\section*{Gradient cancellation by common-centroid and Thue--Morse layouts}

\subsection*{Premises and conventions}

Two matched MOSFETs, $A$ and $B$, are each built from $N$ parallel segments. All $2N$ segments have the same dimensions, the same channel direction and the same terminal voltages. Segment $i$ has its centre at $(x_i,y_i)$ and carries the current
\begin{equation}
I_i=I_0\,[1+P(x_i,y_i)],
\label{seg}
\end{equation}
where $I_0$ is the nominal segment current and $P$ is a smooth, deterministic function of position, called the gradient field. Random differences between segments are left out. The mismatch is the difference of the two device currents divided by the nominal device current,
\begin{equation}
D=\frac{I_A-I_B}{N I_0}.
\label{defD}
\end{equation}
A positive $D$ means that device $A$ carries the larger current.

Where $P$ is a polynomial, its coefficients are defined by
\begin{equation}
P(x,y)=\sum_{p,q\ge 0}c_{pq}\,x^p y^q ,
\label{poly}
\end{equation}
and the total degree of the term $x^py^q$ is $p+q$. The position moments of device $A$ are
\begin{equation}
\mu^A_{pq}=\frac1N\sum_{i\in A}x_i^p y_i^q ,
\label{mom}
\end{equation}
with the same definition for $B$. The point $(\mu_{10},\mu_{01})$ is the centroid of a device.

The Thue--Morse sign of an integer $n\ge0$ is $\varepsilon_n=+1$ if the binary form of $n$ contains an even number of ones, and $\varepsilon_n=-1$ if it contains an odd number. A Thue--Morse array of order $(k,l)$, with $k+l\ge1$, has segments at
\begin{equation}
x_m=x_0+ma,\qquad y_n=y_0+nb,\qquad 0\le m<2^k,\quad 0\le n<2^l .
\label{grid}
\end{equation}
The segment $(m,n)$ belongs to $A$ if $\varepsilon_m\varepsilon_n=+1$ and to $B$ if $\varepsilon_m\varepsilon_n=-1$. Order $(k,0)$ is a single row with pitch $a$. For $k=1,2,3$ the row reads $AB$, $ABBA$, $ABBABAAB$. Order $(1,1)$ is the cross-coupled quad, which with $y$ pointing upwards is
\begin{equation}
\begin{array}{cc} B & A\\ A & B\end{array}
\label{quadpic}
\end{equation}

\subsection*{Results}

\textbf{R1. Moments.} For a polynomial field the mismatch is fixed by the differences of the position moments:
\begin{equation}
D=\sum_{p,q}c_{pq}\,(\mu^A_{pq}-\mu^B_{pq}).
\label{R1}
\end{equation}
It vanishes for every field of total degree 1 or less if and only if the two centroids coincide. If, in addition, each device is mapped onto itself by inversion through the common centroid, then all terms of odd total degree about that point cancel.

\textbf{R2. Thue--Morse arrays.} An array of order $(k,l)$ cancels each term $x^py^q$ with $p<k$ or $q<l$. It therefore cancels every polynomial of total degree up to $k+l-1$. For a polynomial of total degree $k+l$ the mismatch is
\begin{equation}
D=(-1)^{k+l}\,2^{E}\,k!\,l!\;c_{kl}\,a^k b^l,
\qquad
E=\frac{k(k-1)+l(l-1)}{2}-(k+l-1).
\label{R2}
\end{equation}

\textbf{R3. Rows.} A row of $2^k$ segments cancels all powers of $x$ up to $x^{k-1}$. A field of degree $k$ in $x$ leaves
\begin{equation}
D=(-1)^k\,2^{(k-1)(k-2)/2}\,k!\;c_{k0}\,a^k .
\label{R3}
\end{equation}
The residuals of $AB$, $ABBA$ and $ABBABAAB$ are thus $-c_{10}a$, $2c_{20}a^2$ and $-12c_{30}a^3$.

\textbf{R4. Cross-coupled quad.} For any field of total degree 2,
\begin{equation}
D=\frac{1}{2}\,c_{11}\,ab .
\label{R4}
\end{equation}
If the quadratic part of the field is $\lambda_1\xi^2+\lambda_2\eta^2$ along perpendicular axes $\xi,\eta$, with $\xi$ turned anticlockwise by $\theta$ from $x$, then
\begin{equation}
D=\frac{1}{2}\,(\lambda_1-\lambda_2)\,ab\,\sin 2\theta .
\label{R4rot}
\end{equation}

\subsection*{Proof of R1}

The current of device $A$ is the sum of its segment currents. With (\ref{seg}),
\begin{equation}
I_A=N I_0+I_0\sum_{i\in A}P(x_i,y_i),
\label{IA}
\end{equation}
and likewise for $B$. The terms $NI_0$ cancel in the difference, so that (\ref{defD}) becomes
\begin{equation}
D=\frac1N\left[\sum_{i\in A}P(x_i,y_i)-\sum_{i\in B}P(x_i,y_i)\right].
\label{Dmean}
\end{equation}
The mismatch is the mean of $P$ over $A$ minus its mean over $B$. Inserting (\ref{poly}), exchanging the finite sums and using (\ref{mom}) gives (\ref{R1}).

Since $\mu^A_{00}=\mu^B_{00}=1$, the constant $c_{00}$ drops out. For total degree 1 what remains is
\begin{equation}
D=c_{10}(\mu^A_{10}-\mu^B_{10})+c_{01}(\mu^A_{01}-\mu^B_{01}).
\label{lin}
\end{equation}
Equal centroids make both brackets zero. Conversely, if $D=0$ for all $c_{10}$ and $c_{01}$, then the choice $c_{01}=0$, $c_{10}\ne0$ forces the first bracket to vanish, and the choice $c_{10}=0$, $c_{01}\ne0$ forces the second to vanish. This is the common-centroid condition.

Now put the origin at the common centroid and let each device be mapped onto itself by $(x,y)\to(-x,-y)$. The inversion merely reorders the segments in (\ref{mom}), so it leaves $\mu_{pq}$ unchanged. It also multiplies each summand by $(-1)^{p+q}$. For odd $p+q$ this means $\mu_{pq}=-\mu_{pq}=0$ for both devices, and the corresponding terms of (\ref{R1}) vanish.

\subsection*{Proof of R2}

\textbf{Step 1: the signs as a product of differences.} Let the shift $T_h$ act on a function of $x$ as $(T_hf)(x)=f(x+h)$. Two shifts combine as $T_hT_{h'}=T_{h+h'}$. Consider the product
\begin{equation}
\Delta_k=\prod_{j=0}^{k-1}\left(1-T_{2^ja}\right).
\label{prod}
\end{equation}
To expand it, take from factor $j$ either the 1, and set $m_j=0$, or the term $-T_{2^ja}$, and set $m_j=1$. The resulting term is
\begin{equation}
(-1)^{m_0+\dots+m_{k-1}}\;T_{ma},\qquad m=\sum_{j=0}^{k-1}m_j2^j .
\label{term}
\end{equation}
The $m_j$ are the binary digits of $m$, so the sign is $\varepsilon_m$. Each integer from 0 to $2^k-1$ has one binary form with $k$ digits and therefore occurs once. Hence
\begin{equation}
\sum_{m=0}^{2^k-1}\varepsilon_m f(x_0+ma)=(\Delta_kf)(x_0).
\label{signsum}
\end{equation}
For $k=2$ the product is $1-T_a-T_{2a}+T_{3a}$, whose signs spell $ABBA$.

\textbf{Step 2: each difference takes one derivative.} For a continuously differentiable $f$ the fundamental theorem of calculus gives
\begin{equation}
f(x)-f(x+h)=-\int_0^h f'(x+u)\,du .
\label{ftc}
\end{equation}
Let $f$ have $k$ continuous derivatives. Applying (\ref{ftc}) once for each factor of (\ref{prod}), with $h=a,2a,\dots,2^{k-1}a$, and differentiating under the integrals gives
\begin{equation}
(\Delta_kf)(x_0)=(-1)^k\int_0^{a}du_0\int_0^{2a}du_1\cdots\int_0^{2^{k-1}a}du_{k-1}\;
f^{(k)}(x_0+u_0+\dots+u_{k-1}).
\label{intrep}
\end{equation}
For $k=0$ there is no integral, and the right-hand side is $f(x_0)$.

\textbf{Step 3: two directions.} In the array the sign is the product $\varepsilon_m\varepsilon_n$. The sum over $m$ is therefore $\Delta_k$ acting on $x$, and the sum over $n$ is the corresponding operator $\Delta'_l$, with pitch $b$, acting on $y$. For the constant function 1 the signed sum is the number of $A$ segments minus the number of $B$ segments. It is zero, because $k+l\ge1$ supplies at least one factor $1-T$, which annihilates a constant. Both devices thus have
\begin{equation}
N=2^{k+l-1}
\label{count}
\end{equation}
segments, as the premises require. Equation (\ref{Dmean}) now reads
\begin{equation}
D=2^{-(k+l-1)}\,(\Delta_k\Delta'_lP)(x_0,y_0).
\label{Dop}
\end{equation}

\textbf{Step 4: cancellation.} By (\ref{intrep}), used in $x$ and in $y$, the right-hand side of (\ref{Dop}) is an integral over the mixed derivative $\partial_x^k\partial_y^lP$. For the term $x^py^q$ this derivative is zero if $p<k$ or if $q<l$. A term with $p\ge k$ and $q\ge l$ has total degree at least $k+l$. Every term of total degree up to $k+l-1$ therefore cancels, wherever the origin $(x_0,y_0)$ of the array lies.

\textbf{Step 5: the first surviving term.} Let $P$ have total degree $k+l$. The one term that escapes Step 4 is $c_{kl}x^ky^l$, and its mixed derivative is the constant $k!\,l!\,c_{kl}$. The integrals then reduce to the product of their lengths. In the $x$ direction this product is
\begin{equation}
\prod_{j=0}^{k-1}2^ja=2^{0+1+\dots+(k-1)}a^k=2^{k(k-1)/2}a^k ,
\label{vol}
\end{equation}
and in the $y$ direction it is $2^{l(l-1)/2}b^l$. Multiplying by the sign $(-1)^{k+l}$ and by the prefactor of (\ref{Dop}) gives (\ref{R2}).

\textbf{Finite segments.} Suppose that the current of a segment responds to the average of a local field $F$ over the segment's rectangle of sides $w$ and $v$, rather than to the value at its centre. Then (\ref{seg}) holds with
\begin{equation}
P(x,y)=\frac{1}{wv}\int_{-w/2}^{w/2}du\int_{-v/2}^{v/2}du'\;F(x+u,y+u').
\label{avg}
\end{equation}
Differentiating under the integral shows that $\partial_x^k\partial_y^lP$ is the average of $\partial_x^k\partial_y^lF$. Where the latter is zero or constant, the average has the same value. Cancellation and residual are therefore those of Steps 4 and 5 with the coefficients of $F$, whatever the segment size.

\subsection*{Proof of R3 and R4}

For $l=0$ the exponent in (\ref{R2}) is
\begin{equation}
E=\frac{k(k-1)}{2}-(k-1)=\frac{(k-1)(k-2)}{2},
\label{Erow}
\end{equation}
which gives (\ref{R3}). Since the factor in front of $c_{k0}$ is not zero, $k-1$ is the highest degree up to which a row of $2^k$ segments cancels every polynomial in $x$.

The case $ABBA$ can be checked directly from the moments. With the origin at the centre of the row, $A$ sits at $\pm3a/2$ and $B$ at $\pm a/2$. Both first moments are zero, and the second moments differ by
\begin{equation}
\mu^A_{20}-\mu^B_{20}=\frac{9a^2}{4}-\frac{a^2}{4}=2a^2 .
\label{abba}
\end{equation}

For the quad, $k=l=1$ gives $E=-1$, and (\ref{R2}) becomes (\ref{R4}). The moments show the origin of this result. With the origin at the centre of the quad, $A$ sits at $(-a/2,-b/2)$ and $(a/2,b/2)$, and $B$ at the other two corners. All four segments share the same $x^2$ and the same $y^2$, so $c_{20}$ and $c_{02}$ drop out. The product $xy$ is $+ab/4$ for both segments of $A$ and $-ab/4$ for both segments of $B$, a difference of $ab/2$.

For the rotated form, the coordinates along the turned axes are
\begin{equation}
\xi=x\cos\theta+y\sin\theta,\qquad \eta=-x\sin\theta+y\cos\theta .
\label{rot}
\end{equation}
The coefficient of $xy$ in $\lambda_1\xi^2+\lambda_2\eta^2$ is
\begin{equation}
c_{11}=2\lambda_1\cos\theta\sin\theta-2\lambda_2\sin\theta\cos\theta=(\lambda_1-\lambda_2)\sin2\theta ,
\label{c11}
\end{equation}
and insertion into (\ref{R4}) gives (\ref{R4rot}). The quadratic residual of the quad vanishes when its edges are parallel to the principal axes of the quadratic part. For given $\lambda_1\ne\lambda_2$ its magnitude is greatest when the edges are turned by $45^\circ$ from those axes.

\subsection*{Illustration: a quad under packaging stress}

A model quad has the pitches $a=40$~$\mu$m and $b=20$~$\mu$m. The package imposes a normal stress $s$ along the common channel direction, counted positive in tension, and the other stress components are set to zero. The segment current is taken as linear in this stress, $P=\kappa s$, with the assumed coefficient $\kappa=0.5$~GPa$^{-1}$. About the centre of the quad the stress is modelled as
\begin{equation}
s=s_0+g_xx+g_yy+\Lambda_1\xi^2+\Lambda_2\eta^2 ,
\label{stress}
\end{equation}
with the assumed values $s_0=-100$~MPa, $g_x=30$~MPa/mm, $g_y=20$~MPa/mm, $\Lambda_1=60$~MPa/mm$^2$, $\Lambda_2=20$~MPa/mm$^2$ and $\theta=30^\circ$.

The coefficient of $xy$ in the stress follows from (\ref{c11}) with $\Lambda_{1,2}$ in place of $\lambda_{1,2}$:
\begin{equation}
s_{11}=(\Lambda_1-\Lambda_2)\sin2\theta=34.6\ \mathrm{MPa/mm^2}.
\label{s11}
\end{equation}
With $c_{11}=\kappa s_{11}$, the mismatch of the cross-coupled quad is
\begin{equation}
D_{\mathrm{quad}}=\frac12\,\kappa s_{11}ab=6.93\ \mathrm{ppm},
\label{Dq}
\end{equation}
where 1 ppm is one part in $10^6$ of the nominal device current.

Two other assignments of four segments serve as comparison in the same stress field.

\textbf{Uncrossed columns.} The four segments stay in place, but both left segments belong to $A$ and both right segments to $B$. The centroids are then a distance $a$ apart in $x$, and the differences of all second moments are zero. Equation (\ref{R1}) gives
\begin{equation}
D_{\mathrm{col}}=-\kappa g_xa=-600\ \mathrm{ppm}.
\label{Dc}
\end{equation}

\textbf{Row $ABBA$.} The segments lie on the line $y=0$ with pitch $a$. The coefficient of $x^2$ in the stress is, by (\ref{rot}),
\begin{equation}
s_{20}=\Lambda_1\cos^2\theta+\Lambda_2\sin^2\theta=50.0\ \mathrm{MPa/mm^2},
\label{s20}
\end{equation}
and (\ref{R3}) with $k=2$ gives
\begin{equation}
D_{\mathrm{row}}=2\kappa s_{20}a^2=80.0\ \mathrm{ppm}.
\label{Dr}
\end{equation}

Crossing the quad removes the contribution of $g_x$ and reduces the magnitude of the mismatch to the fraction
\begin{equation}
\left|\frac{D_{\mathrm{quad}}}{D_{\mathrm{col}}}\right|=\left|\frac{s_{11}b}{2g_x}\right|=0.0115
\label{ratio}
\end{equation}
of its uncrossed value. In this model the quad also has a smaller mismatch than the row $ABBA$, although both cancel every field of total degree 1: the quad responds to $s_{11}$ and the row to $s_{20}$. Turning the quad so that its edges follow the principal axes of the quadratic stress would make $s_{11}$, and with it the mismatch of the model, zero.

The mismatch of the quad crosses zero each time the principal axes line up with its edges, whereas that of the row $ABBA$ stays positive at every angle. The curves show $D_{\mathrm{quad}}$ and $D_{\mathrm{row}}$ against $\theta$, with $a=40$~$\mu$m, $b=20$~$\mu$m, $\kappa=0.5$~GPa$^{-1}$, $\Lambda_1=60$~MPa/mm$^2$ and $\Lambda_2=20$~MPa/mm$^2$ held fixed.

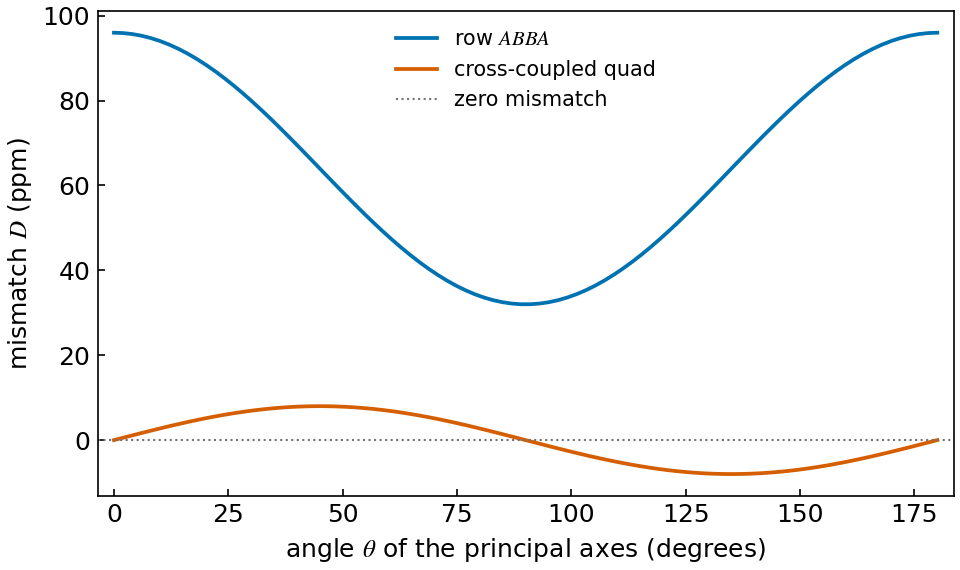

